# Rotation-averaged thickness under exponential precursor depletion

**Conventions.** A flat circular wafer of radius $R$ lies in the floor of a flow channel. The coordinates $x$ (along the flow) and $y$ (across it) are fixed to the reactor, with the origin at the wafer centre. The polar coordinates $(r,\varphi)$ are fixed to the wafer, and $\varphi$ is measured from the direction that points downstream when growth starts. The local growth rate $g$ is the thickness gained per unit time, and $g_0$ is its value at the origin. A run of duration $t$ therefore leaves the thickness $h_0=g_0t$ at the centre. Angle brackets denote the average over one turn,

$$\langle f\rangle=\frac{1}{2\pi}\int_0^{2\pi}f(\theta)\,d\theta .$$

## Problem 1. Where the exponential comes from

Gas flows steadily, with uniform speed $u$, through a channel of height $H$. One precursor limits growth. It enters uniformly across the channel, and its concentration averaged over the height is $c$. In the plane of the wafer it is carried by the flow alone, without diffusion. The floor, wafer and holder alike, takes up $kc$ molecules per unit area and time, with a constant coefficient $k$; the other walls take up none. Each molecule taken up adds a volume $v$ to the film. Find $g(x)$.

### Solution

**The balance on a slice.** Per unit width, the flow carries $uHc(x)$ molecules per unit time into the slice between $x$ and $x+dx$. It carries $uHc(x+dx)$ out, and the floor removes $kc\,dx$. In the steady state

$$uH\frac{dc}{dx}=-kc .$$

The solution is $c(x)=c(0)e^{-x/L}$. Since $g=vkc$,

$$g(x)=g_0e^{-x/L},\qquad L=\frac{uH}{k},\qquad g_0=vkc(0). \tag{1}$$

**Why the holder enters.** Because wafer and holder have the same $k$, every streamline has lost the same fraction of its precursor on reaching a given $x$. This premise makes $g$ independent of $y$ although the wafer is round. The length of floor upstream of the wafer changes $g_0$ and leaves the depletion length $L$ unchanged.

**The scaled variables.** From here on

$$z=\frac rL,\qquad a=\frac RL .$$

Of the precursor that arrives at $x=-R$, the floor consumes before $x=R$ the fraction

$$\eta=1-\frac{c(R)}{c(-R)}=1-e^{-2a}. \tag{2}$$

## Problem 2. The wafer at rest

Find the thickness profile without rotation. Find also its range, defined as the greatest thickness minus the least, divided by $h_0$.

### Solution

**Each point keeps its own rate.** A point of the resting wafer stays at $x=r\cos\varphi$, so

$$h_{\rm rest}(r,\varphi)=h_0e^{-z\cos\varphi}=h_0\left(1-z\cos\varphi+\tfrac12z^2\cos^2\varphi-\dots\right).$$

The term linear in $z$ is a wedge, thick upstream and thin downstream.

**The extremes lie on the rim.** They are $h_0e^{a}$ at $x=-R$ and $h_0e^{-a}$ at $x=R$. The range is

$$\frac{h_{\max}-h_{\min}}{h_0}=2\sinh a=2a+O(a^3). \tag{3}$$

It is of first order in $R/L$.

## Problem 3. The rotating wafer

The wafer now turns about its centre at a constant angular speed $\omega$ and completes a whole number $N$ of turns. Take the rotation to leave the gas field of Problem 1 unchanged. Take each point to grow at the rate $g$ of its momentary position, whatever the orientation of the crystal to the flow. Find $h(r)/h(0)$.

### Solution

**From time to angle.** At time $t'$ the point $(r,\varphi)$ is at $x=r\cos(\varphi+\omega t')$. With $\theta=\varphi+\omega t'$,

$$h(r,\varphi)=g_0\int_0^t e^{-z\cos(\varphi+\omega t')}\,dt'=\frac{g_0}{\omega}\int_\varphi^{\varphi+\omega t}e^{-z\cos\theta}\,d\theta . \tag{4}$$

Constant $\omega$ gives equal angles equal weight. For $\omega t=2\pi N$ the integral covers $N$ full periods, so the starting angle drops out and

$$h(r)=h_0\left\langle e^{-z\cos\theta}\right\rangle .$$

**The averages of the powers.** Write $\cos\theta=(e^{i\theta}+e^{-i\theta})/2$ and expand its $j$th power by the binomial theorem. Every term averages to zero except the one free of $\theta$. For odd $j$ there is no such term, and for $j=2m$ it is the middle one:

$$\langle\cos^{2m+1}\theta\rangle=0,\qquad \langle\cos^{2m}\theta\rangle=\frac{(2m)!}{4^m(m!)^2}.$$

**The sum.** The exponential series converges uniformly in $\theta$ and may be averaged term by term. The factor $(2m)!$ cancels against the denominator of that series:

$$\left\langle e^{-z\cos\theta}\right\rangle=\sum_{m=0}^\infty\frac{(z^2/4)^m}{(m!)^2}=I_0(z). \tag{5}$$

This series defines the modified Bessel function of the first kind and order zero.

**The normalisation.** The centre stays at $x=0$, so $h(0)=h_0$ with or without rotation. Hence

$$\boxed{\frac{h(r)}{h(0)}=I_0\!\left(\frac rL\right)=1+\frac{r^2}{4L^2}+\frac{r^4}{64L^4}+\dots} \tag{6}$$

The derivation put no limit on $r/L$. The angular speed has cancelled, so under these premises one slow turn and many fast turns in the same time give the same profile.

## Problem 4. The edge excess

Define the edge excess as $E=h(R)/h(0)-1$. Explain its sign and the absence of a linear term. Bound the error of keeping its leading term, and find a depletion length that keeps $E$ within a tolerance $\varepsilon$.

### Solution

**Pair opposite positions.** A point spends as long near the angle $\theta+\pi$ as near $\theta$. These positions have opposite values of $x$, and the mean of their rates is

$$\tfrac12g_0\left(e^{-x/L}+e^{x/L}\right)=g_0\cosh\frac xL\ge g_0 .$$

The linear gradient cancels in each pair, together with all the odd powers. The upstream gain exceeds the downstream loss because the exponential is convex, so the rim grows thicker than the centre.

**The factor of one quarter.** The quadratic term of the exponential is $x^2/(2L^2)$, and on a circle $\langle x^2\rangle=r^2/2$. The two halves multiply to give the leading-order excess

$$E=I_0(a)-1\simeq\frac{R^2}{4L^2}.$$

The excess is the same all round the rim. All coefficients in (5) are positive, so $h$ rises steadily with $r$ and $E$ is also the range of the rotated layer. Comparison with (3) shows that, for small $a$, rotation divides the range by $2a/(a^2/4)=8/a$.

**The remainder.** Put $q=a^2/4$, so that $E=\sum_{m\ge1}q^m/(m!)^2$. The first term is a lower bound. For $m\ge1$ we have $m!\ge2^{m-1}$, so the sum is at most the geometric series $q\sum_{j\ge0}(q/4)^j$. For $a<4$ this gives

$$\frac{a^2}{4}\le E\le\frac{a^2/4}{1-a^2/16}. \tag{7}$$

The upper bound rearranges to $(E-q)/E\le a^2/16$. The quadratic term thus underestimates $E$ by a fraction no greater than $a^2/16$.

**The tolerance.** The upper bound in (7) equals $1/(1/q-1/4)$. It is at most $\varepsilon$ when $1/q\ge1/\varepsilon+1/4$. A sufficient condition for $E\le\varepsilon$ is therefore

$$L\ge\frac R2\sqrt{\frac1\varepsilon+\frac14}. \tag{8}$$

For small $\varepsilon$ the required length is $R/(2\sqrt\varepsilon)$, whereas by (3) the resting wafer needs $2R/\varepsilon$.

## Problem 5. Mean thickness and scatter

Find the area mean $\bar h$ of the thickness, with and without rotation. Find in both cases the scatter $s$, defined as the standard deviation over the area divided by $\bar h$.

### Solution

**Two identities.** Define $I_1=dI_0/dz=z/2+z^3/16+\dots$. Differentiating (5) term by term gives $(zI_1)'=zI_0$, or $I_1'=I_0-I_1/z$. With the product rule it follows that

$$\frac{d}{dz}\left[\frac{z^2}{2}\left(I_0^2-I_1^2\right)\right]=zI_0^2 .$$

**The mean.** A ring carries the fraction $2z\,dz/a^2$ of the wafer area. The first identity then gives

$$\frac{\bar h}{h_0}=\frac{2}{a^2}\int_0^aI_0(z)\,z\,dz=\frac{2I_1(a)}{a}=1+\frac{a^2}{8}+\dots \tag{9}$$

To leading order the mean lies halfway between the centre and rim values, and the layer has this thickness at $r=R/\sqrt2$.

**Rotation leaves the mean unchanged.** Turning or at rest, the wafer covers the same disc of the reactor at each instant. The volume deposited per unit time is the integral of $g$ over that disc. Equation (9) therefore holds for the resting wafer too.

**The scatter with rotation.** By the second identity the area mean of $(h/h_0)^2$ is $I_0(a)^2-I_1(a)^2$. Dividing by the square of (9) and subtracting one gives

$$s_{\rm rot}^2=\frac{a^2\left[I_0(a)^2-I_1(a)^2\right]}{4I_1(a)^2}-1 . \tag{10}$$

For small $a$ the profile is $1+(a^2/4)(r/R)^2$. Over the area, $(r/R)^2$ is uniformly distributed between 0 and 1 and has the standard deviation $1/\sqrt{12}$. Hence $s_{\rm rot}\simeq a^2/(8\sqrt3)$.

**The scatter at rest.** Squaring $e^{-x/L}$ amounts to halving $L$. The mean square is thus (9) with $2a$ in place of $a$, which is $I_1(2a)/a$, and

$$s_{\rm rest}^2=\frac{a\,I_1(2a)}{4I_1(a)^2}-1 . \tag{11}$$

For small $a$ the profile is $1-x/L$, and the area mean of $x^2$ is $R^2/4$. Hence $s_{\rm rest}\simeq a/2$.

## Problem 6. The unfinished turn

Growth stops after $n=N+\delta/(2\pi)$ turns, with $0\le\delta<2\pi$. Find and bound the departure $\Delta=h(r,\varphi)/h_0-I_0(z)$ from the profile (6).

### Solution

**Isolate the last arc.** Let $f(\theta)=e^{-z\cos\theta}-I_0(z)$. By (5) its integral over any full turn vanishes. Put $\omega t=2\pi n$ and $g_0/\omega=h_0/(2\pi n)$ in (4). The $N$ complete turns contribute nothing to $\Delta$, which leaves

$$\Delta=\frac{1}{2\pi n}\int_\varphi^{\varphi+\delta}f(\theta)\,d\theta .$$

**Part of the wedge survives.** To first order in $z$ we have $f=-z\cos\theta$, and

$$\Delta\simeq-\frac{z}{\pi n}\sin\frac\delta2\,\cos\left(\varphi+\frac\delta2\right).$$

The factor $\sin(\delta/2)$ peaks at an extra half turn, where the amplitude at the rim is $a/(\pi n)$. To leading order this is below the edge excess $a^2/4$ when $n>4/(\pi a)$. The weaker the depletion, the more turns are needed before the bowl of (6) outweighs the wedge.

**A bound for any depletion.** Since $\langle f\rangle=0$, the positive and negative parts of $f$ each enclose the area $\pi\langle|f|\rangle$ over one period. The integral over an arc shorter than a period cannot exceed that area in magnitude. The Cauchy–Schwarz inequality gives $\langle|f|\rangle\le\sqrt{\langle f^2\rangle}$, and (5) gives $\langle f^2\rangle=I_0(2z)-I_0(z)^2$. With the rotation period $T=2\pi/\omega$ we have $h_0/n=g_0T$, so

$$h_0|\Delta|\le\frac{g_0T}{2}\sqrt{I_0(2z)-I_0(z)^2}. \tag{12}$$

This bound on the thickness error is set by the growth during one turn and does not increase with the length of the run.

## Problem 7. What the rotated profile measures

Replace (1) by any steady rate $g(x,y)$ with continuous derivatives up to fourth order, and keep the premises of Problem 3 on rotation. Find the leading variation of $h$ with $r$. Then treat the model field

$$g=g_0e^{-x/L}\left(1-\frac{y^2}{W^2}\right),\qquad W>R,$$

in which the rate also falls towards the sides of the channel.

### Solution

**Curvature survives and slope cancels.** Expand $g$ about the origin and put $x=r\cos\theta$, $y=r\sin\theta$. The linear and cubic terms change sign under $\theta\to\theta+\pi$ and average to zero. Also $\langle xy\rangle=0$ and $\langle x^2\rangle=\langle y^2\rangle=r^2/2$. Therefore

$$\frac{h(r)}{h(0)}=1+\frac{r^2}{4g_0}\left(\frac{\partial^2g}{\partial x^2}+\frac{\partial^2g}{\partial y^2}\right)_{x=y=0}+O(r^4). \tag{13}$$

A rate that falls linearly along the flow gives a flat layer. For the exponential the bracket is $g_0/L^2$, which returns the quadratic term of (6).

**The side term.** The model field requires the average of $\sin^2\theta\,e^{-z\cos\theta}$. The derivative of $e^{-z\cos\theta}$ with respect to $\theta$ is $z\sin\theta\,e^{-z\cos\theta}$. Integration by parts, followed by differentiation of (5) with respect to $z$, gives

$$\left\langle\sin^2\theta\,e^{-z\cos\theta}\right\rangle=-\frac1z\left\langle\cos\theta\,e^{-z\cos\theta}\right\rangle=\frac{I_1(z)}{z}.$$

The profile becomes

$$\frac{h(r)}{h(0)}=I_0(z)-\frac{L^2}{W^2}\,zI_1(z)=1+\frac{r^2}{4}\left(\frac1{L^2}-\frac2{W^2}\right)+O(r^4). \tag{14}$$

**A flat layer does not prove weak depletion.** At $W=\sqrt2\,L$ the two curvatures cancel, and the profile is $1-z^4/64+\dots$. For larger $W$, reading the curvature at the centre by means of (6) returns an apparent length $L_{\rm app}$ greater than $L$:

$$\frac{1}{L_{\rm app}^2}=\frac1{L^2}-\frac2{W^2}. \tag{15}$$

A run without rotation separates the two effects. On the line $y=0$ the ratio of the upstream to the downstream rim thickness is $e^{2R/L}$ for any $W$.

## Problem 8. A gallium oxide drift layer

A drift layer is grown by halide-vapour epitaxy on a β-Ga₂O₃ substrate of diameter 25 mm. The run lasts 5000 s and the rotation period is 5 s. Model the reactor by the premises of Problems 1 and 3, with a gallium halide as the limiting precursor. The assumed parameters are a channel height of 10 mm, a gas speed of 20 cm/s, an uptake coefficient of 4 cm/s and a centre growth rate of 2 nm/s. The results belong to this model and are not properties of the material.

(a) Compare the profiles at rest and with rotation.

(b) Find the mean thickness and the scatter.

(c) Bound the effect of an unfinished last turn at the rim.

(d) Find the effect of a sideways fall of the rate with an assumed $W$ of 150 mm.

(e) Without that sideways fall, find the gas speed that holds the range to 1 % at fixed $k$ and $H$.

### Solution

**(a) The scales.** Equation (1) gives a depletion length of 50 mm. The radius is 12.5 mm, so $a$ is 0.250. The centre thickness is 10 µm, and the wafer makes 1000 turns.

**The profiles.** The resting values in the table are $h_0e^{\pm r/L}$, taken along the flow through the centre. The rotated values follow from (6).

| $r$ (mm) | At rest, upstream (µm) | At rest, downstream (µm) | Rotated (µm) | $I_0(z)-1$ (%) | $z^2/4$ (%) |
|---|---|---|---|---|---|
| 3.125 | 10.64 | 9.39 | 10.010 | 0.0977 | 0.0977 |
| 6.250 | 11.33 | 8.82 | 10.039 | 0.3910 | 0.3906 |
| 12.500 | 12.84 | 7.79 | 10.157 | 1.5686 | 1.5625 |

At rest the range (3) is 50.5 %. With rotation it is 1.57 %, so the rim is 157 nm thicker than the centre. The range has been divided by 32.2, and the leading-order factor $8/a$ is 32. The quadratic term falls short of $E$ by 0.3898 % of $E$, within the bound of 0.3906 % from (7).

**(b) The same volume, differently spread.** By (9) the mean thickness is 10.08 µm in both cases. The scatter is 12.5 % at rest, from (11), and 0.449 % with rotation, from (10).

**(c) The stopping angle.** One turn adds 10 nm at the centre. By (12) an unfinished turn shifts the rim thickness from the profile (6) by at most 0.89 nm. This is less than a hundredth of the thickness difference between rim and centre.

**(d) The sideways fall.** Equation (14) lowers the edge excess to 1.22 %. By (15), the curvature at the centre would then be read as a depletion length of 56.7 mm, although $L$ is still 50 mm.

**(e) The speed required.** The edge excess found in (a) exceeds the tolerance. The root of $I_0(a)=1+\varepsilon$ is 0.200, so $L$ must be at least 62.6 mm. The sufficient condition (8) gives 62.6 mm without solving for a root. Since $u=kL/H$, the gas speed must be at least 25.0 cm/s.

**What the tolerance costs in precursor.** At that speed the floor consumes, by (2), 32.9 % of the arriving precursor over the length of the wafer. A resting wafer meets the same tolerance when $2\sinh a\le\varepsilon$, which requires a depletion length of at least 2.50 m and limits the consumed fraction to 1.0 %. At equal thickness range, rotation thus lets the model reactor consume a fraction of its precursor 33 times as large over the length of the substrate.

The thickness range is plotted against $a=R/L$ on logarithmic axes, without the sideways fall, for the resting and the rotating wafer. At small $a$ it grows as $2a$ at rest and as $a^2/4$ with rotation, and the rotated curve rises visibly above its leading term only when $a$ is of order one. The resting wafer reaches the tolerance of 1 % at $a$ = 0.0050 and the rotating wafer at $a$ = 0.200, just below the value 0.250 of the model reactor at its original gas speed.

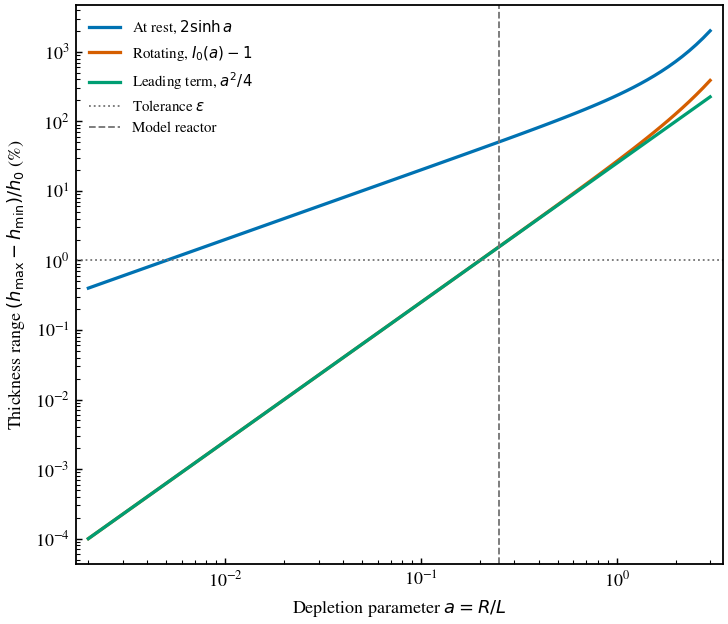

